# Two-body coupling coefficients through $(N-2)$-electron strings

**On the space.** Take $n$ real orthonormal spatial orbitals, shared by both spins, and $N=N_\alpha+N_\beta$ electrons with $N_\alpha$ and $N_\beta$ fixed. The operators $a_p^\dagger$ and $b_p^\dagger$ create an $\alpha$ and a $\beta$ electron in orbital $p$. They obey the fermion anticommutation relations, so every $\alpha$ operator anticommutes with every $\beta$ operator.

A *string* is a set of occupied orbitals of one spin and stands for the product of their creators, in ascending order from left to right. The determinant $|A,B\rangle$ is the $\alpha$ string $A$, placed to the left of the $\beta$ string $B$, acting on the vacuum $|0\rangle$. We work in the full configuration interaction space, which contains every pair of strings and has dimension

$$N_{\rm det}=\binom{n}{N_\alpha}\binom{n}{N_\beta}.$$

**On the operator.** A direct CI step forms $\sigma=Vc$ from the coefficients $c_{AB}$ and the integrals, without storing the determinant matrix of $V$. Here $V$ is the electron repulsion. In atomic units its integrals are

$$(pq|rs)=\iint\frac{\phi_p(\mathbf r_1)\phi_q(\mathbf r_1)\,\phi_r(\mathbf r_2)\phi_s(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2=(rs|pq),$$

and $V=V_{\alpha\alpha}+V_{\beta\beta}+V_{\alpha\beta}$ with

$$V_{\alpha\alpha}=\frac12\sum_{pqrs}(pq|rs)\,a_p^\dagger a_r^\dagger a_sa_q,\qquad V_{\alpha\beta}=\sum_{pqrs}(pq|rs)\,a_p^\dagger b_r^\dagger b_sa_q .$$

The term $V_{\beta\beta}$ follows from $V_{\alpha\alpha}$ by writing $b$ for $a$. The *coupling coefficients* are the matrix elements of these four-operator products between determinants. Cost will mean the number of multiply–add operations involving an integral, with no use of spatial symmetry or total spin.

**Where the factors of one half go.** The mixed term collects two spin assignments, each with weight $1/2$. They are equal, because $b_p^\dagger a_r^\dagger a_sb_q=a_r^\dagger b_p^\dagger b_qa_s$ after two sign changes, and $(pq|rs)=(rs|pq)$ allows the indices to be renamed.

In the same-spin term, products with $p=r$ or $q=s$ vanish. Each choice of $p<r$ and $q<s$ then occurs in four orderings, whose combined coefficient is

$$\tfrac12\left[(pq|rs)-(rq|ps)-(ps|rq)+(rs|pq)\right].$$

The first and last integrals are equal, and so are the middle two. Hence

$$V_{\alpha\alpha}=\sum_{p<r}\sum_{q<s}W_{pr,qs}\,a_p^\dagger a_r^\dagger a_sa_q,\qquad W_{pr,qs}=(pq|rs)-(ps|rq).\tag{1}$$

**Why the inserted sum leaves no remainder.** Let $2\le N_\alpha\le n$; for fewer than two $\alpha$ electrons the term (1) vanishes. Acting on a string $A'$, the product $a_sa_q$ gives zero or, up to a sign, a string of $N_\alpha-2$ electrons in the same orbitals. These shorter strings $K$ are an orthonormal basis of their sector, so $\sum_K|K\rangle\langle K|$ is the identity there. Therefore

$$\langle A|a_p^\dagger a_r^\dagger a_sa_q|A'\rangle=\sum_K\langle A|a_p^\dagger a_r^\dagger|K\rangle\,\langle K|a_sa_q|A'\rangle.\tag{2}$$

The $\beta$ string is unchanged. The same argument serves for $V_{\beta\beta}$, since its four operators pass the $\alpha$ string without a net sign.

**The signs.** For $q\notin K$ define

$$\epsilon_K(q)=(-1)^{\nu_K(q)},$$

where $\nu_K(q)$ counts the orbitals of $K$ below $q$. This is the sign collected when $a_q^\dagger$ moves to its ordered position. For $q<s$, both outside $K$, apply $a_s^\dagger$ first. The new orbital $s$ lies above $q$ and does not alter the count for $q$, so

$$a_q^\dagger a_s^\dagger|K\rangle=\epsilon_K(q)\,\epsilon_K(s)\,|K\cup\{q,s\}\rangle.\tag{3}$$

For example, $a_1^\dagger a_3^\dagger|\{2\}\rangle=-|\{1,2,3\}\rangle$. If $q$ or $s$ belongs to $K$, the result is zero. Since $a_sa_q$ is the adjoint of $a_q^\dagger a_s^\dagger$, one table of signs and string addresses supplies both factors in (2).

**Where the dense product appears.** Fix $K$. It leaves $n-N_\alpha+2$ orbitals empty, and these form

$$m=\binom{n-N_\alpha+2}{2}$$

pairs. Substituting (2) and (3) into (1) splits the contribution of $K$ to $\sigma$ into a gather, a multiplication and a scatter:

$$D^K_{qs,B}=\epsilon_K(q)\,\epsilon_K(s)\,c_{K\cup\{q,s\},B},$$

$$T^K_{pr,B}=\sum_{q<s;\ q,s\notin K}W_{pr,qs}\,D^K_{qs,B},\tag{4}$$

$$\sigma_{K\cup\{p,r\},B}\mathrel{+}=\epsilon_K(p)\,\epsilon_K(r)\,T^K_{pr,B}.$$

The pair $p<r$ also runs over the empty orbitals of $K$, and $\mathrel{+}=$ means accumulation over all $K$, starting from zero. The signs and addresses stand in the first and third steps. The middle step multiplies an $m\times m$ block of $W$ by a matrix with $m$ rows and $\binom{n}{N_\beta}$ columns. It is dense in the sense that the occupations force none of its entries to vanish: every pair that can be removed to reach $K$ couples to every pair that can be added to $K$.

**The same-spin count.** There are $\binom{n}{N_\alpha-2}$ strings $K$, so (4) costs

$$M_{\alpha\alpha}=\binom{n}{N_\alpha-2}\,m^2\binom{n}{N_\beta}.$$

To bring in $N_{\rm det}$, count the pairs $(K,A)$ with $K\subset A$ in two ways. One can add two orbitals to $K$, or remove two from $A$:

$$\binom{n}{N_\alpha-2}\,m=\binom{n}{N_\alpha}\binom{N_\alpha}{2}.\tag{5}$$

This absorbs one factor $m$ and leaves

$$\boxed{M_{\alpha\alpha}=N_{\rm det}\binom{N_\alpha}{2}\binom{n-N_\alpha+2}{2}}\tag{6}$$

Exchanging the spin labels gives $M_{\beta\beta}$. By (5), the gather and the scatter each handle $N_{\rm det}\binom{N_\alpha}{2}$ numbers, which is $M_{\alpha\alpha}/m$.

**What the "+2" contains.** The two orbitals just emptied may be filled again, so (6) includes diagonal elements and single replacements. To see this, fix $A$ and put $v=n-N_\alpha$. A string $A'$ is linked to $A$ once for each $K$ contained in both.

- The string $A'=A$ is linked $\binom{N_\alpha}{2}$ times.
- Each of the $N_\alpha v$ single replacements shares $N_\alpha-1$ orbitals with $A$ and is linked $N_\alpha-1$ times.
- Each of the $\binom{N_\alpha}{2}\binom v2$ double replacements is linked once.

The total is

$$\binom{N_\alpha}{2}\left[1+2v+\binom v2\right]=\binom{N_\alpha}{2}\binom{v+2}{2},$$

which reproduces the cost per determinant in (6).

**The opposite-spin phase.** Let $1\le N_\alpha,N_\beta\le n$. The product $b_sa_q$ removes one electron of each spin. The intermediate determinants $|K,L\rangle$ therefore have $N_\alpha-1$ electrons in $K$ and $N_\beta-1$ in $L$. The creator $b_s^\dagger$ must pass all of $K$, so for $q\notin K$ and $s\notin L$

$$a_q^\dagger b_s^\dagger|K,L\rangle=(-1)^{N_\alpha-1}\epsilon_K(q)\,\epsilon_L(s)\,|K\cup\{q\},L\cup\{s\}\rangle.$$

Insert $\sum_{KL}|K,L\rangle\langle K,L|$ between the creators and annihilators of $V_{\alpha\beta}$. The phase $(-1)^{N_\alpha-1}$ occurs in both factors and squares to one, leaving

$$D^{KL}_{qs}=\epsilon_K(q)\,\epsilon_L(s)\,c_{K\cup\{q\},L\cup\{s\}},$$

$$T^{KL}_{pr}=\sum_{q\notin K}\sum_{s\notin L}(pq|rs)\,D^{KL}_{qs},\tag{7}$$

$$\sigma_{K\cup\{p\},L\cup\{r\}}\mathrel{+}=\epsilon_K(p)\,\epsilon_L(r)\,T^{KL}_{pr},$$

with $p\notin K$ and $r\notin L$. The integral matrix has row index $(p,r)$ and column index $(q,s)$: the created pair against the annihilated pair.

**The opposite-spin count.** For each $(K,L)$, the middle step of (7) multiplies a vector by a dense square block of dimension

$$m'=(n-N_\alpha+1)(n-N_\beta+1).$$

The cost is thus $\binom{n}{N_\alpha-1}\binom{n}{N_\beta-1}m'^2$. Counting in two ways as in (5), now with one orbital added or removed, gives for either spin $\tau$

$$\binom{n}{N_\tau-1}(n-N_\tau+1)=\binom{n}{N_\tau}N_\tau.\tag{8}$$

Using this once for each spin absorbs one factor $m'$:

$$\boxed{M_{\alpha\beta}=N_{\rm det}\,N_\alpha N_\beta\,(n-N_\alpha+1)(n-N_\beta+1)}\tag{9}$$

**Which products these counts describe.** Equations (6) and (9) assume that the integral block is restricted to the empty orbitals of each intermediate, so the block changes from one intermediate to the next. If $D$ is instead padded with zeros for the occupied orbitals, the whole integral matrix multiplies all intermediates in one matrix–matrix product, and the forbidden rows of $T$ are discarded. The block dimensions become $\binom n2$ and $n^2$. The two costs are then multiplied by $\left[\binom n2/m\right]^2$ and $(n^2/m')^2$, respectively.

**When fewer electrons means fewer strings.** Equation (5) gives the ratio of intermediate strings to original ones:

$$\boxed{\rho_{\alpha\alpha}=\frac{\binom{n}{N_\alpha-2}}{\binom{n}{N_\alpha}}=\frac{N_\alpha(N_\alpha-1)}{(n-N_\alpha+1)(n-N_\alpha+2)}}\tag{10}$$

The electron number in this formula is that of one spin. The denominator minus the numerator factorises as $(n+1)(n+2-2N_\alpha)$. The intermediate strings are therefore fewer if and only if $N_\alpha<n/2+1$, a threshold one electron above half filling of that spin.

For opposite spins, (8) gives

$$\rho_{\alpha\beta}=\frac{N_\alpha N_\beta}{(n-N_\alpha+1)(n-N_\beta+1)}.\tag{11}$$

Here the denominator minus the numerator is $(n+1)(n+1-N)$. The intermediate determinants are fewer if and only if $N\le n$, that is, up to half filling of the $2n$ spin orbitals.

The plot below shows the ratios (10) and (11) for $n$ = 50 orbitals, with $N_\alpha$ drawn as a continuous variable. The same-spin ratio reaches one at $N_\alpha$ = 26, and the opposite-spin ratio for $N_\beta=N_\alpha$ follows it closely, crossing at 25.5. With a single $\beta$ electron, the opposite-spin ratio stays below one until the $\alpha$ electrons fill every orbital.

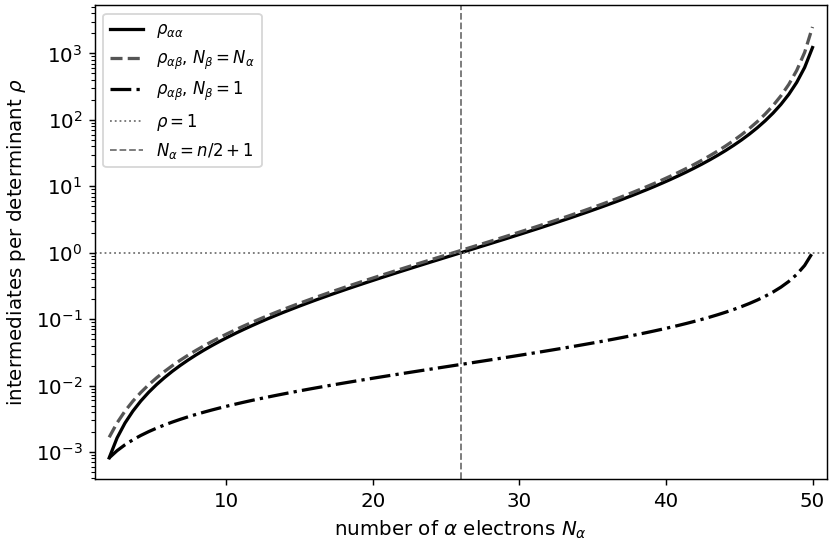

**Li⁺, through the vacuum.** Take two electrons, a fixed point nucleus of charge $Z$ = 3, and $n$ = 50 orbitals. Removing both electrons leaves $|0\rangle$ as the single intermediate, and every $\epsilon$ equals $+1$. For spin projection $M_S=0$ the same-spin terms vanish, and for $M_S=1$ the terms containing $\beta$ operators vanish. Equations (7) and (4) become

$$\sigma_{pr}=\sum_{qs}(pq|rs)\,c_{qs}\quad(M_S=0),\qquad \sigma_{pr}=\sum_{q<s}W_{pr,qs}\,c_{qs}\quad(M_S=1),\tag{12}$$

where $c_{qs}$ multiplies $a_q^\dagger b_s^\dagger|0\rangle$ and $a_q^\dagger a_s^\dagger|0\rangle$, respectively. The counts are:

| Quantity | $M_S=0$ | $M_S=1$ |
|---|---|---|
| $(N_\alpha,N_\beta)$ | $(1,1)$ | $(2,0)$ |
| Determinants | 2500 | 1225 |
| Intermediates per determinant, (11) and (10) | 4.00 × 10⁻⁴ | 8.16 × 10⁻⁴ |
| Block dimension, $m'$ and $m$ | 2500 | 1225 |
| Multiply–adds, (9) and (6) | 6.25 × 10⁶ | 1.50 × 10⁶ |

In both columns the cost equals $N_{\rm det}^2$. The vacuum blocks no orbital, so the dense block is the whole determinant matrix of $V$, and padding changes nothing.

To evaluate (12) on a trial vector, choose orbitals 1 and 2 as the hydrogenic $1s$ and $2s$ functions, with any orthonormal completion of the basis. Their radial parts are

$$R_1=2Z^{3/2}e^{-Zr},\qquad R_2=(Z/2)^{3/2}(2-Zr)\,e^{-Zr/2}.$$

For $s$ orbitals the angular average of $1/|\mathbf r_1-\mathbf r_2|$ is $1/\max(r_1,r_2)$. The radial integrations then give $(11|22)$ = 0.630 hartree and $(12|21)$ = 0.0658 hartree.

For $M_S=0$, take $c_{12}=\pm c_{21}=1/\sqrt2$ and all other coefficients zero. The first form of (12) gives the mean repulsion $c^{\mathsf T}\sigma=(11|22)\pm(12|21)$. This is 0.695 hartree for the spatially symmetric singlet and 0.564 hartree for the antisymmetric triplet. For $M_S=1$, take $c_{12}=1$. The second form gives $c^{\mathsf T}\sigma=W_{12,12}=(11|22)-(12|21)$, so the same-spin resolution assigns the triplet the same repulsion of 0.564 hartree.